# Path length and projected range of a heavy ion under power-law nuclear scattering

## Premises and notation

An ion of mass $M_1$ starts with kinetic energy $E$ along the unit vector $\mathbf e$, in a target of atoms of mass $M_2$ and number density $N$. I want the ratio of two averages over trajectories. The first is $R$, the mean length of the path travelled until the ion comes to rest. The second is the projected range $R_p$, the mean component of the final displacement along $\mathbf e$. I write $\mu=M_2/M_1$ and take the ion to be the heavier partner, $0<\mu<1$.

My premises are these.

1. The target is infinite, homogeneous and amorphous. Collisions are independent binary events, placed at random along the path, and the ion flies straight between them.
2. Each collision is elastic and non-relativistic, with a free atom initially at rest. The azimuth of the deflection is uniformly distributed.
3. Stopping is purely nuclear: the ion loses no energy between collisions.
4. At every ion energy $E$ down to zero, the cross-section for an energy transfer $T$, up to the kinematic maximum, is the power law

$$d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<m<1, \tag{1}$$

with constant $C$ and $m$.

With the fractional energy loss $t=T/E$, equation (1) becomes

$$d\sigma=C\,E^{-2m}\,t^{-1-m}\,dt. \tag{2}$$

The energy stands in a prefactor, so it sets how often collisions occur without affecting the distribution of $t$.

## Step 1. The deflection in one collision

Let $\theta$ be the laboratory deflection of the ion. Its squared momentum is $2M_1E$ before the collision and $2M_1E(1-t)$ after it. The struck atom takes up the difference of the two momentum vectors, and the square of that difference is $2M_2Et$. The law of cosines, divided by $2M_1E$, gives

$$\mu t=1+(1-t)-2\sqrt{1-t}\,\cos\theta ,$$

so that

$$\cos\theta=\frac{1-\tfrac12(1+\mu)t}{\sqrt{1-t}}. \tag{3}$$

Squaring and subtracting from one, I find

$$\sin^2\theta=\frac{\mu t\,(1-t/\gamma)}{1-t},\qquad \gamma=\frac{4\mu}{(1+\mu)^2}. \tag{4}$$

Since $\sin^2\theta$ cannot be negative, the allowed transfers are $0\le t\le\gamma$, and $\gamma<1$ for $\mu<1$. The numerator of (3) is smallest at $t=\gamma$, where it equals $(1-\mu)/(1+\mu)$. Hence $\cos\theta>0$ in every collision.

## Step 2. Summing the free flights

The integral of (2) diverges at small $t$. I therefore keep collisions with $t>\delta$ for the moment, and define both ranges by the limit $\delta\to0$. With

$$Q=\int_\delta^\gamma t^{-1-m}\,dt ,$$

the mean free path at energy $E$ is

$$\ell(E)=\frac{E^{2m}}{NCQ}.$$

The fractional losses $t_1,t_2,\dots$ in successive collisions are independent, and each has the probability density $t^{-1-m}/Q$. I denote averages by angle brackets.

After $n$ collisions the ion has the energy $E_n=E\,(1-t_1)\cdots(1-t_n)$ and moves along a unit vector $\mathbf u_n$, with $E_0=E$ and $\mathbf u_0=\mathbf e$. For a given history up to that point, the next flight has the mean length $\ell(E_n)$ and the mean projection $\ell(E_n)\,\mathbf u_n\cdot\mathbf e$.

**Path length.** Because $\ell$ is a power of the energy and the $t_j$ are independent, the average factorises:

$$\langle \ell(E_n)\rangle=\ell(E)\,q^n,\qquad q=\big\langle(1-t)^{2m}\big\rangle .$$

**Projection.** The vector $\mathbf u_n$ has the component $\cos\theta_n$ along $\mathbf u_{n-1}$. Its transverse part averages to zero over the uniform azimuth, which has no influence on the energy. Each collision thus multiplies the mean projection of a flight by the average of $(1-t)^{2m}\cos\theta$:

$$\langle \ell(E_n)\,\mathbf u_n\cdot\mathbf e\rangle=\ell(E)\,p^n,\qquad p=\big\langle(1-t)^{2m}\cos\theta\big\rangle .$$

The loss and the deflection stay inside one average because (3) ties them together.

By Step 1, $0<p<q<1$. The sums over all flights are therefore convergent geometric series:

$$R=\frac{\ell(E)}{1-q},\qquad R_p=\frac{\ell(E)}{1-p}. \tag{5}$$

## Step 3. Removing the cutoff

When I insert $\ell(E)$ in (5), the denominators contain $Q(1-q)$ and $Q(1-p)=Q(1-q)+Q(q-p)$. As $\delta\to0$, the combinations $Q(1-q)$ and $Q(q-p)$ tend respectively to

$$I=\int_0^\gamma t^{-1-m}\big[1-(1-t)^{2m}\big]\,dt, \tag{6}$$

$$J=\int_0^\gamma t^{-1-m}\,(1-t)^{2m}\,(1-\cos\theta)\,dt. \tag{7}$$

At small $t$ the bracket in (6) behaves as $2mt$, and (3) gives $1-\cos\theta\simeq\mu t/2$. Both integrands then behave as $t^{-m}$, which is integrable for $m<1$. The limits exist, and

$$R=\frac{E^{2m}}{NC\,I},\qquad R_p=\frac{E^{2m}}{NC\,(I+J)},\qquad \frac{R}{R_p}=1+\frac JI. \tag{8}$$

Both integrals are positive, so $R_p<R$. The energy, the density and the strength $C$ cancel from the ratio, which is a function of $\mu$ and $m$ alone.

## Step 4. Expansion for a heavy ion

The upper limit $\gamma$ depends on $\mu$, so I substitute $t=\gamma x$ to fix the interval at $0\le x\le1$. The measure becomes $\gamma^{-m}x^{-1-m}dx$, and

$$t=4\mu x\,\big[1-2\mu+O(\mu^2)\big].$$

I keep one order beyond the leading one, in order to obtain the first neglected term as well.

**The energy-loss factor.** The binomial series gives $1-(1-t)^{2m}=2mt\,[1+\tfrac12(1-2m)t+O(t^2)]$, that is,

$$1-(1-t)^{2m}=8m\mu x\,\big[1-2\mu+2\mu(1-2m)x+O(\mu^2)\big]. \tag{9}$$

**The deflection factor.** Equation (4) reads $\sin^2\theta=\mu\gamma\,x(1-x)/(1-\gamma x)$, which is of order $\mu^2$. Since $\cos\theta$ is positive, $1-\cos\theta=\tfrac12\sin^2\theta\,[1+O(\mu^2)]$, and so

$$1-\cos\theta=2\mu^2x(1-x)\,\big[1-2\mu+4\mu x+O(\mu^2)\big].$$

Multiplying by $(1-t)^{2m}=1-8m\mu x+O(\mu^2)$, I get

$$(1-t)^{2m}(1-\cos\theta)=2\mu^2x(1-x)\,\big[1-2\mu+4\mu(1-2m)x+O(\mu^2)\big]. \tag{10}$$

**Integration.** For small $\mu$ the quantity $1-\gamma x$ stays bounded away from zero, so the remainders in the square brackets are uniform in $x$. Both (9) and (10) carry a factor $x$, which turns the weight into the integrable $x^{-m}$. I may therefore integrate term by term, using, for $k>0$,

$$\int_0^1x^{k-1}dx=\frac1k,\qquad \int_0^1x^{k-1}(1-x)\,dx=\frac1{k(k+1)} .$$

With $k=1-m$ and $k=2-m$ these give

$$I=\gamma^{-m}\,\frac{8m\mu}{1-m}\left[1-2\mu+\frac{2\mu(1-2m)(1-m)}{2-m}+O(\mu^2)\right],$$

$$J=\gamma^{-m}\,\frac{2\mu^2}{(1-m)(2-m)}\left[1-2\mu+\frac{4\mu(1-2m)(1-m)}{3-m}+O(\mu^2)\right].$$

In the quotient the factors $\gamma^{-m}$ and $1-m$ cancel, and so do the terms $-2\mu$. The remaining corrections combine through

$$\frac{2}{3-m}-\frac1{2-m}=\frac{1-m}{(2-m)(3-m)},$$

which leaves

$$\frac JI=\frac{\mu}{4m(2-m)}\left[1+\frac{2\mu\,(1-2m)(1-m)^2}{(2-m)(3-m)}+O(\mu^2)\right]. \tag{11}$$

Under premises 1 to 4, for $\mu\ll1$ at fixed $m$, the result is

$$\boxed{\;\frac{R}{R_p}=1+\frac{\mu}{4m(2-m)}+O(\mu^2)\;} \tag{12}$$

The correction is linear in $\mu$ because it is the quotient of a loss of direction of order $\mu^2$, equation (10), and a loss of energy of order $\mu$, equation (9).

I can also bound the second-order term. For $0<m<1$ I have $|1-2m|<1$, $(1-m)/(2-m)<1/2$ and $(1-m)/(3-m)<1/3$. By (11), the second-order term is then smaller in magnitude than $\mu/3$ times the first-order term.

## Step 5. The case $m=1/2$

Here $4m(2-m)=3$, and the second-order term in (11) vanishes with its factor $1-2m$:

$$\frac{R}{R_p}=1+\frac{M_2}{3M_1}+O(\mu^3). \tag{13}$$

To find the cubic term I evaluate the integrals in closed form. The bracket in (6) reduces to $t$, so

$$I=2\sqrt\gamma=\frac{4\sqrt\mu}{1+\mu}.$$

Adding (6) and (7) and using (3),

$$I+J=\int_0^\gamma t^{-3/2}\Big\{1-\big[1-\tfrac12(1+\mu)t\big]\sqrt{1-t}\Big\}\,dt .$$

I put $t=\sin^2\varphi$. The upper limit $\varphi_0$ has $\sin\varphi_0=2\sqrt\mu/(1+\mu)$ and $\cos\varphi_0=(1-\mu)/(1+\mu)$, hence $\tan(\varphi_0/2)=\sqrt\mu$. Then

$$I+J=\int_0^{\varphi_0}\left[\frac{2\cos\varphi\,(1-\cos\varphi)}{\sin^2\varphi}+(1+\mu)\cos^2\varphi\right]d\varphi .$$

An antiderivative that vanishes at $\varphi=0$ is

$$2\varphi-2\tan\frac\varphi2+\frac{1+\mu}{2}\,(\varphi+\sin\varphi\cos\varphi),$$

and its value at $\varphi_0$ is

$$I+J=(5+\mu)\arctan\sqrt\mu-\frac{\sqrt\mu\,(1+3\mu)}{1+\mu}.$$

Dividing by $I$, I obtain for all $0<\mu<1$

$$\frac{R}{R_p}=\frac14\left[(5+\mu)(1+\mu)\,\frac{\arctan\sqrt\mu}{\sqrt\mu}-1-3\mu\right]. \tag{14}$$

The series $\arctan\sqrt\mu/\sqrt\mu=1-\mu/3+\mu^2/5-\mu^3/7+\dots$ turns this into

$$\frac R{R_p}=1+\frac\mu3+\frac{4\mu^3}{105}+O(\mu^4),$$

in agreement with (13).

To set the length scale I express $NC$ through the nuclear stopping power, the mean energy loss per unit path:

$$S=N\int T\,d\sigma=\frac{NC\,\gamma^{1-m}}{1-m}\,E^{1-2m}. \tag{15}$$

For $m=1/2$ this is $S=2NC\sqrt\gamma=NC\,I$, independent of energy, and (8) gives $R=E/S$.

## Numerical illustration: Sb at 50 keV in amorphous Si

I take one mass for each species, $M_1$ = 121.76 amu for Sb and $M_2$ = 28.085 amu for Si. Then $\mu$ = 0.2307 and $\gamma$ = 0.6092. I describe the slowing down by a model with an assumed exponent $m=1/2$ and an assumed stopping power $S$ = 1.8 keV/nm. To show how the ratio depends on the exponent, I also evaluate it for a second assumed value, $m=1/3$. The results below belong to this model.

| Evaluation of $R/R_p$ | $m=1/2$ | $m=1/3$ |
|---|---|---|
| First order, equation (12) | 1.0769 | 1.1038 |
| Second order, from (11) | 1.0769 | 1.1054 |
| Quadrature of (6) and (7) | 1.0773 | 1.1059 |

For $m=1/2$ the closed form (14) gives 1.0773, equal to the quadrature. The first-order formula falls short of the full correction $R/R_p-1$ by 0.52 % of that correction.

The mass ratio $\mu$ is varied in the plot, which compares the full ratio $R/R_p$ with the first-order formula (12) at the fixed exponents $m=1/2$ and $m=1/3$. At the value for Sb in Si, $\mu$ = 0.2307, the straight lines of (12) almost coincide with the full results. As the masses approach each other, the full ratio rises above the line for both exponents, and more so for $m=1/3$, where the second-order term does not vanish.

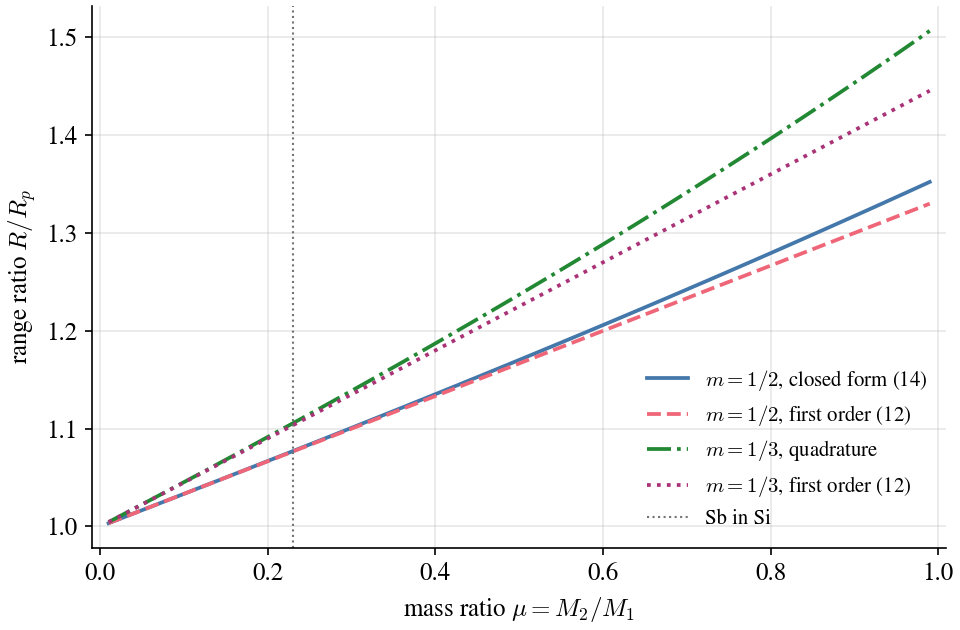

With $m=1/2$ the mean path length is $R=E/S$ = 27.78 nm. Dividing by $1+M_2/(3M_1)$ gives a projected range of 25.79 nm, and the unexpanded expression (8) gives $R_p$ = 25.78 nm. In this model the Sb ion comes to rest at a mean depth that is 2.0 nm, or 7.2 %, less than the mean length of its path.